\section*{The thermal density matrix of the oscillator and Bloch's Gaussian theorem}

\subsection*{Premises and conventions}

A coordinate $\hat x$ with conjugate momentum $\hat p$, $[\hat x,\hat p]=i\hbar$, moves on the whole real line under the Hamiltonian
\begin{equation}\label{eq:H}
\hat H=\frac{\hat p^2}{2m}+\frac12 m\omega^2\hat x^2 ,
\end{equation}
with mass $m>0$ and angular frequency $\omega>0$. The oscillator is in canonical equilibrium at a temperature $T>0$: the bath fixes $T$ and adds no term to $\hat H$. With $\beta=1/k_BT$, the density operator, the partition function and the thermal averages are
\begin{equation}\label{eq:canon}
\hat\rho=\frac{e^{-\beta\hat H}}{Z},\qquad Z=\operatorname{Tr}e^{-\beta\hat H},\qquad \langle\hat O\rangle=\operatorname{Tr}(\hat O\hat\rho).
\end{equation}
Position states obey $\langle x|x'\rangle=\delta(x-x')$, and $\hat p$ acts on wave functions as $-i\hbar\,\partial_x$.

We use two mathematical tools. The first is the Gaussian integral, for real $a>0$ and complex $b$:
\begin{equation}\label{eq:gauss}
\int_{-\infty}^{\infty}e^{-a\xi^2/2+b\xi}\,d\xi=\sqrt{\frac{2\pi}{a}}\;e^{b^2/2a}.
\end{equation}
The second is the Baker--Campbell--Hausdorff formula for two operators whose commutator is a number:
\begin{equation}\label{eq:bch}
e^{\hat A+\hat B}=e^{\hat A}\,e^{\hat B}\,e^{-[\hat A,\hat B]/2}.
\end{equation}
At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{Step 1. The Bloch equation}

\paragraph{Predict.} Which differential equation in $\beta$ does $e^{-\beta\hat H}$ obey, and from which initial value?

\paragraph{Answer.} Differentiating the exponential gives the Bloch equation,
\begin{equation}\label{eq:blochop}
\frac{\partial}{\partial\beta}e^{-\beta\hat H}=-\hat H e^{-\beta\hat H},
\end{equation}
and at $\beta=0$ the exponential is the identity. Introduce the dimensionless variables and kernel
\begin{equation}\label{eq:scale}
\xi=\frac{x}{\ell},\quad \eta=\frac{x'}{\ell},\quad \tau=\beta\hbar\omega,\quad
K(\xi,\eta;\tau)=\ell\,\langle x|e^{-\beta\hat H}|x'\rangle ,
\end{equation}
where $\ell=\sqrt{\hbar/m\omega}$. In these variables $\hat H$ acts as $\tfrac12\hbar\omega(-\partial_\xi^2+\xi^2)$. Taking the matrix element of \eqref{eq:blochop} between $\langle x|$ and $|x'\rangle$ therefore gives
\begin{equation}\label{eq:bloch}
\frac{\partial K}{\partial\tau}=\frac12\frac{\partial^2K}{\partial\xi^2}-\frac12\xi^2K,
\qquad K\to\delta(\xi-\eta)\quad(\tau\to0).
\end{equation}
The factor $\ell$ in the definition of $K$ converts $\delta(x-x')$ into $\delta(\xi-\eta)$.

\subsection*{Step 2. A Gaussian trial solution}

\paragraph{Predict.} Suppose that $\ln K$ is a quadratic polynomial in $\xi$. Which powers of $\xi$ appear when \eqref{eq:bloch} is divided by $K$? Are there as many conditions as unknowns?

\paragraph{Answer.} Write
\begin{equation}\label{eq:ansatz}
K=\exp\left(-\tfrac12a\xi^2+b\xi+c\right),
\end{equation}
where $a$, $b$ and $c$ depend on $\tau$ and may depend on the parameter $\eta$. Then $\partial_\xi K=(b-a\xi)K$ and $\partial_\xi^2K=[(b-a\xi)^2-a]K$. With a dot for $d/d\tau$, equation \eqref{eq:bloch} becomes
\begin{equation}
-\tfrac12\dot a\,\xi^2+\dot b\,\xi+\dot c=\tfrac12(a^2-1)\xi^2-ab\,\xi+\tfrac12(b^2-a).
\end{equation}
Both sides are quadratic in $\xi$. Matching the three coefficients gives three equations for the three unknowns:
\begin{equation}\label{eq:odes}
\dot a=1-a^2,\qquad \dot b=-ab,\qquad \dot c=\tfrac12(b^2-a).
\end{equation}

\subsection*{Step 3. The Mehler kernel}

\paragraph{Predict.} Integrating \eqref{eq:odes} brings in three constants. Which three properties of the delta function fix them?

\paragraph{Answer.} They are its width, its centre and its area. As a function of $\xi$, the Gaussian \eqref{eq:ansatz} has variance $1/a$ and centre $b/a$.

\emph{Width.} The variance must vanish as $\tau\to0$, so $a$ must diverge. The solutions of the first equation with $a>1$ are $\coth(\tau+\tau_0)$, and divergence at $\tau=0$ selects $\tau_0=0$. Hence $a=\coth\tau$.

\emph{Centre.} The second equation now reads $\dot b=-b\coth\tau$, so $b=b_0/\sinh\tau$. The centre $b/a=b_0/\cosh\tau$ must tend to $\eta$, which gives $b_0=\eta$.

\emph{Area.} The third equation becomes $\dot c=\eta^2/(2\sinh^2\tau)-\tfrac12\coth\tau$, with the solution
\begin{equation}
c=-\tfrac12\eta^2\coth\tau-\tfrac12\ln\sinh\tau+c_0 .
\end{equation}
Using \eqref{eq:gauss} and $\cosh^2\tau-1=\sinh^2\tau$, the area is
\begin{equation}
\int_{-\infty}^{\infty}K\,d\xi=e^{c_0}\sqrt{\frac{2\pi}{\cosh\tau}}\;\exp\left(-\tfrac12\eta^2\tanh\tau\right).
\end{equation}
It tends to 1 as $\tau\to0$ if $e^{c_0}=(2\pi)^{-1/2}$. Collecting $a$, $b$ and $c$ gives the Mehler kernel:
\begin{equation}\label{eq:mehler}
K(\xi,\eta;\tau)=\frac{1}{\sqrt{2\pi\sinh\tau}}
\exp\left[-\frac{(\xi^2+\eta^2)\cosh\tau-2\xi\eta}{2\sinh\tau}\right].
\end{equation}

It remains to show that this solution is the kernel defined in \eqref{eq:scale}. Apply both kernels to the same smooth, rapidly decreasing function of $\eta$, and call the difference of the results $\phi(\xi,\tau)$. It solves the differential equation in \eqref{eq:bloch} and vanishes at $\tau=0$. Integration by parts gives
\begin{equation}
\frac{d}{d\tau}\int|\phi|^2\,d\xi=-\int\left(|\partial_\xi\phi|^2+\xi^2|\phi|^2\right)d\xi\le0 .
\end{equation}
A non-negative quantity that starts at zero and cannot grow stays at zero. Thus $\phi=0$, and the two kernels agree.

\subsection*{Step 4. Normalisation}

\paragraph{Predict.} The trace of $e^{-\beta\hat H}$ is the integral of \eqref{eq:mehler} along $\eta=\xi$. Use the oscillator levels $E_n=(n+\tfrac12)\hbar\omega$, $n=0,1,2,\dots$, to find what this integral must equal.

\paragraph{Answer.} The geometric series gives $\sum_ne^{-(n+1/2)\tau}=1/[2\sinh(\tau/2)]$. To obtain this from the kernel, use the identities
\begin{equation}
\tanh\frac\tau2=\frac{\cosh\tau-1}{\sinh\tau},\qquad
\coth\frac\tau2=\frac{\cosh\tau+1}{\sinh\tau}
\end{equation}
to separate the sum and the difference of the coordinates:
\begin{equation}\label{eq:split}
K=\frac{1}{\sqrt{2\pi\sinh\tau}}
\exp\left[-\frac{(\xi+\eta)^2}{4}\tanh\frac\tau2-\frac{(\xi-\eta)^2}{4}\coth\frac\tau2\right].
\end{equation}
On the diagonal the exponent is $-\xi^2\tanh(\tau/2)$. Equation \eqref{eq:gauss} and $\sinh\tau=2\sinh(\tau/2)\cosh(\tau/2)$ then give
\begin{equation}\label{eq:Z}
Z=\int_{-\infty}^{\infty}K(\xi,\xi;\tau)\,d\xi
=\frac{1}{\sqrt{2\sinh\tau\,\tanh(\tau/2)}}=\frac{1}{2\sinh(\tau/2)},
\end{equation}
in agreement with the sum over levels. The normalised density matrix $\rho(x,x')=\langle x|\hat\rho|x'\rangle$ equals $K/(\ell Z)$. In the original variables it is
\begin{equation}\label{eq:rho}
\rho(x,x')=\frac{1}{\sqrt{2\pi\sigma^2}}
\exp\left[-\frac{(x+x')^2}{8\sigma^2}-\frac{\sigma_p^2(x-x')^2}{2\hbar^2}\right],
\end{equation}
where we have defined
\begin{equation}\label{eq:sigmas}
\sigma^2=\frac{\hbar}{2m\omega}\coth\frac\tau2,\qquad
\sigma_p^2=\frac{m\hbar\omega}{2}\coth\frac\tau2 .
\end{equation}

\subsection*{Step 5. The distribution of position}

\paragraph{Predict.} Does cooling change the shape of the position distribution? Does its width shrink to zero as $T\to0$?

\paragraph{Answer.} The probability density is the diagonal of \eqref{eq:rho}:
\begin{equation}\label{eq:P}
P(x)=\rho(x,x)=\frac{1}{\sqrt{2\pi\sigma^2}}\,e^{-x^2/2\sigma^2}.
\end{equation}
It is a Gaussian at every temperature, with zero mean and variance
\begin{equation}\label{eq:x2}
\boxed{\;\langle\hat x^2\rangle=\sigma^2=\frac{\hbar}{2m\omega}\coth\frac{\hbar\omega}{2k_BT}\;}
\end{equation}
Define the zero-point amplitude $x_0=\sqrt{\hbar/2m\omega}$ and the mean occupation $\bar n=1/(e^\tau-1)$. Since $\coth(\tau/2)=2\bar n+1$, the variance is $\sigma^2=x_0^2(2\bar n+1)$. As $T\to0$, $\bar n$ vanishes and the width tends to $x_0$, which is not zero.

For small $\tau$, the series $\coth(\tau/2)=2/\tau+\tau/6+O(\tau^3)$ gives
\begin{equation}\label{eq:classical}
\sigma^2=\sigma_{\mathrm{cl}}^2\left[1+\frac{\tau^2}{12}+O(\tau^4)\right],
\qquad \sigma_{\mathrm{cl}}^2=\frac{k_BT}{m\omega^2}.
\end{equation}
The leading term is the classical equipartition value. Because $\tanh(\tau/2)<\tau/2$ for $\tau>0$, the width $\sigma$ exceeds $\sigma_{\mathrm{cl}}$ at every temperature.

\subsection*{Step 6. Bloch's Gaussian theorem}

\paragraph{Predict.} For a real wave number $q$, expanding the exponential gives $\langle e^{iq\hat x}\rangle=1-\tfrac12q^2\langle\hat x^2\rangle+\cdots$. What is the sum of the whole series?

\paragraph{Answer.} The operator $e^{iq\hat x}$ is diagonal in position, so its average is the Fourier transform of $P(x)$. Apply \eqref{eq:gauss} with $a=1/\sigma^2$ and $b=iq$:
\begin{equation}\label{eq:theorem}
\boxed{\;\langle e^{iq\hat x}\rangle=\int_{-\infty}^{\infty}P(x)\,e^{iqx}\,dx
=\exp\left(-\tfrac12q^2\langle\hat x^2\rangle\right)\;}
\end{equation}
This is Bloch's Gaussian theorem. No expansion in $q$ or in $\tau$ was made: under the premises \eqref{eq:H} and \eqref{eq:canon} it holds for every real $q$ and every $T>0$.

\paragraph{Predict.} Does the theorem survive if $q\hat x$ is replaced by $\hat G=q\hat x+s\hat p/\hbar$, with $s$ a real length? Which part of $\rho(x,x')$ is needed to decide?

\paragraph{Answer.} The off-diagonal part is needed, because the momentum generates translations: $\langle x|e^{is\hat p/\hbar}=\langle x+s|$. Since $[iq\hat x,is\hat p/\hbar]=-iqs$, formula \eqref{eq:bch} gives $e^{i\hat G}=e^{iq\hat x}e^{is\hat p/\hbar}e^{iqs/2}$. Taking the trace in the position basis,
\begin{equation}
\langle e^{i\hat G}\rangle=\int_{-\infty}^{\infty}e^{iq(x+s/2)}\rho(x+s,x)\,dx .
\end{equation}
With $X=x+s/2$, equation \eqref{eq:rho} reads $\rho(x+s,x)=P(X)\exp(-\sigma_p^2s^2/2\hbar^2)$. The integral over $X$ is the one in \eqref{eq:theorem}, so
\begin{equation}\label{eq:joint}
\langle e^{i\hat G}\rangle=\exp\left[-\frac12\left(q^2\sigma^2+\frac{s^2\sigma_p^2}{\hbar^2}\right)\right].
\end{equation}
Comparing the terms of second order in $q$ and $s$ on both sides gives $\langle\hat G^2\rangle=q^2\sigma^2+s^2\sigma_p^2/\hbar^2$. In particular $\langle\hat p^2\rangle=\sigma_p^2$, and the theorem takes the general form
\begin{equation}
\langle e^{i\hat G}\rangle=\exp\left(-\tfrac12\langle\hat G^2\rangle\right).
\end{equation}

\subsection*{Step 7. A check with energy eigenstates}

\paragraph{Predict.} Does \eqref{eq:theorem} hold in each energy eigenstate $|n\rangle$ separately, or does it depend on the thermal weights?

\paragraph{Answer.} Write $\hat x=x_0(\hat d+\hat d^\dagger)$ with ladder operators obeying $[\hat d,\hat d^\dagger]=1$, and set $y=q^2x_0^2$. Formula \eqref{eq:bch} gives $e^{iq\hat x}=e^{-y/2}e^{iqx_0\hat d^\dagger}e^{iqx_0\hat d}$. Expand both operator exponentials. Terms with unequal powers of $\hat d^\dagger$ and $\hat d$ have zero diagonal elements, while $\langle n|(\hat d^\dagger)^k\hat d^k|n\rangle=n!/(n-k)!$ for $k\le n$ and zero for $k>n$. Therefore
\begin{equation}
\langle n|e^{iq\hat x}|n\rangle=e^{-y/2}\sum_{k=0}^{n}\frac{(-y)^k\,n!}{(k!)^2(n-k)!}=e^{-y/2}L_n(y),
\end{equation}
where $L_n$ is the Laguerre polynomial. For $n=1$ this is $(1-y)e^{-y/2}$, which vanishes at $y=1$. A Gaussian has no zero, so the theorem does not hold in that state.

Now average with the canonical weights $(1-z)z^n$, where $z=e^{-\tau}$. The generating function $\sum_nL_n(y)z^n=(1-z)^{-1}\exp[-yz/(1-z)]$, valid for $|z|<1$, and the relation $z/(1-z)=\bar n$ give
\begin{equation}
\langle e^{iq\hat x}\rangle=e^{-y/2}e^{-y\bar n}=\exp\left[-\tfrac12q^2x_0^2(2\bar n+1)\right].
\end{equation}
The thermal weights thus reproduce \eqref{eq:x2} and \eqref{eq:theorem} without use of the kernel.

\subsection*{Step 8. The Debye--Waller factor}

Let a point scatterer move with the coordinate $\hat x$. In the first Born approximation its displacement multiplies the scattering amplitude by $e^{iq\hat x}$, where $q$ is the component of the incident minus the outgoing wave vector along the motion.

\paragraph{Predict.} By what factor does the motion reduce the squared modulus of the thermally averaged amplitude?

\paragraph{Answer.} By \eqref{eq:theorem} the averaged amplitude is multiplied by $e^{-W}$, with $W=q^2\sigma^2/2$. Its squared modulus is multiplied by
\begin{equation}\label{eq:DW}
e^{-2W}=\exp\left(-\frac{\hbar q^2}{2m\omega}\coth\frac{\hbar\omega}{2k_BT}\right),
\end{equation}
which we call the Debye--Waller factor. As $T\to0$ it tends to $\exp(-q^2x_0^2)$, which is below 1 for $q\neq0$.

\subsection*{Numerical illustration: a silicon nanobar at millikelvin temperatures}

Consider a model bar along a cubic $[100]$ axis, clamped at $\zeta=0$ and free at $\zeta=L$. Its length is $L=1000$ nm, and its square cross-section, of area $S$, has side $100$ nm. We give it the elastic constants of silicon, $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (compiled values, Oses 2018), at all temperatures, and an assumed mass density $\varrho=2300$ kg/m$^3$. The model has linear elasticity, uniaxial stress, no lateral inertia and no damping; the results below are this model's.

For an axial strain $\epsilon$ and a lateral strain $\epsilon_\perp$, zero lateral stress means $C_{12}\epsilon+(C_{11}+C_{12})\epsilon_\perp=0$. The axial stress $C_{11}\epsilon+2C_{12}\epsilon_\perp$ then equals $Y\epsilon$, with Young's modulus
\begin{equation}
Y=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=130\ \mathrm{GPa}.
\end{equation}
The axial displacement obeys $\varrho\,\partial_t^2u=Y\partial_\zeta^2u$, with $u=0$ at the clamp and $\partial_\zeta u=0$ at the free end. The lowest mode is $u=x(t)\sin(\pi\zeta/2L)$, so $x$ is this mode's contribution to the displacement of the end. The energy is a sum over normal modes, so the canonical density operator factorises and this mode can be treated separately.

Integrating the energy densities $\tfrac12\varrho(\partial_tu)^2$ and $\tfrac12Y(\partial_\zeta u)^2$ over the bar gives $\tfrac14\varrho SL\,(dx/dt)^2$ and $\pi^2YSx^2/16L$. Comparison with \eqref{eq:H} yields
\begin{equation}
m=\frac{\varrho SL}{2}=1.15 \times 10^{-17}\ \mathrm{kg},\qquad
\frac{\omega}{2\pi}=\frac{1}{4L}\sqrt{\frac{Y}{\varrho}}=1.88\ \mathrm{GHz}.
\end{equation}
Hence $x_0=19.7$ fm and $\hbar\omega/k_B=90.2$ mK.

\paragraph{Predict.} Of the temperatures $10$, $50$ and $500$ mK, at which is the root-mean-square amplitude close to $x_0$, and at which is it close to $\sigma_{\mathrm{cl}}$?

\paragraph{Answer.} Equations \eqref{eq:x2} and \eqref{eq:classical} give the following values.
\begin{center}
\begin{tabular}{ccccc}
$T$ (mK) & $\tau$ & $\bar n$ & $\sigma$ (fm) & $\sigma_{\mathrm{cl}}$ (fm)\\
\hline
$10$ & $9.02$ & $1.21 \times 10^{-4}$ & $19.7$ & $9.28$\\
$50$ & $1.80$ & $0.197$ & $23.3$ & $20.7$\\
$500$ & $0.180$ & $5.06$ & $65.7$ & $65.6$\\
\end{tabular}
\end{center}
At $10$ mK the amplitude lies within one part in a thousand of $x_0$ and is more than twice the classical value. At $500$ mK it lies within one per cent of the classical value.

Where does zero-point motion give way to classical thermal motion? The figure shows $\sigma$ and $\sigma_{\mathrm{cl}}$ against $T$ on logarithmic axes for the bar's lowest mode, with $\omega/2\pi=1.88$ GHz: on cooling, $\sigma$ levels off at $x_0=19.7$ fm, while $\sigma_{\mathrm{cl}}$ keeps falling as $\sqrt{T}$. The two limiting forms cross at $T=\hbar\omega/2k_B=45.1$ mK, and around this temperature $\sigma$ passes smoothly from one to the other, staying above both.

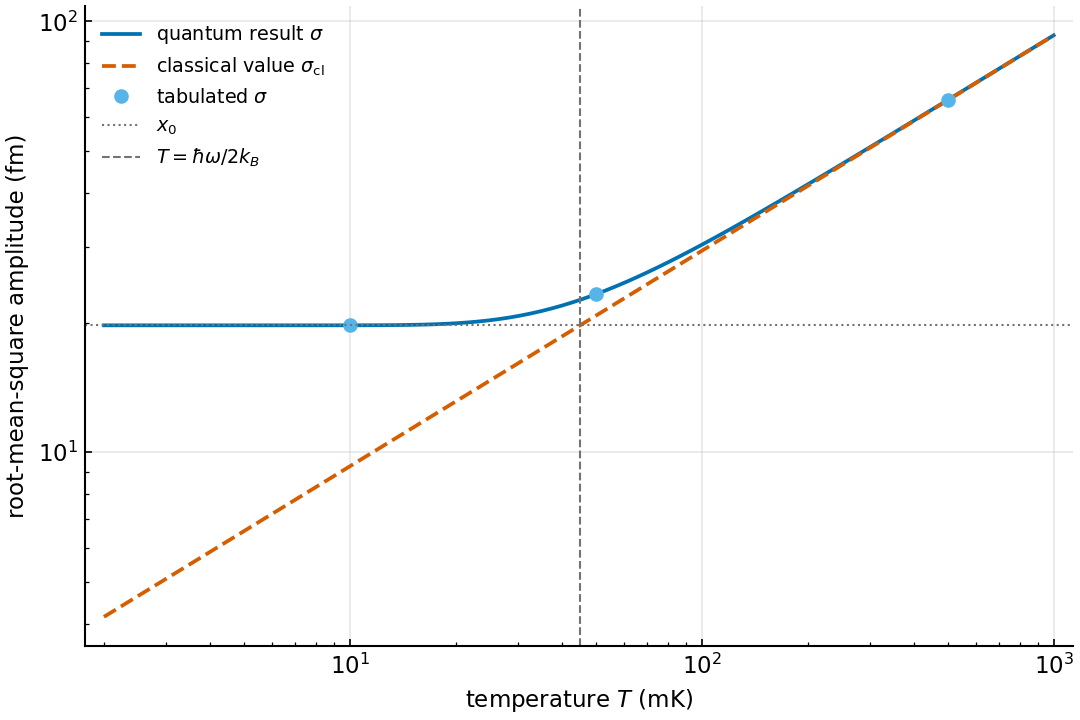

Finally, let the free end carry a point scatterer whose mass is included in the model's $m$, and probe it at $50$ mK with $q=60$ nm$^{-1}$. By \eqref{eq:DW} this mode contributes a Debye--Waller factor $e^{-2W}$ with $2W=1.95 \times 10^{-6}$. The factor falls to $1/e$ at $q=1/\sigma=4.30 \times 10^{4}$ nm$^{-1}$, the inverse of the thermal amplitude $\sigma=23.3$ fm.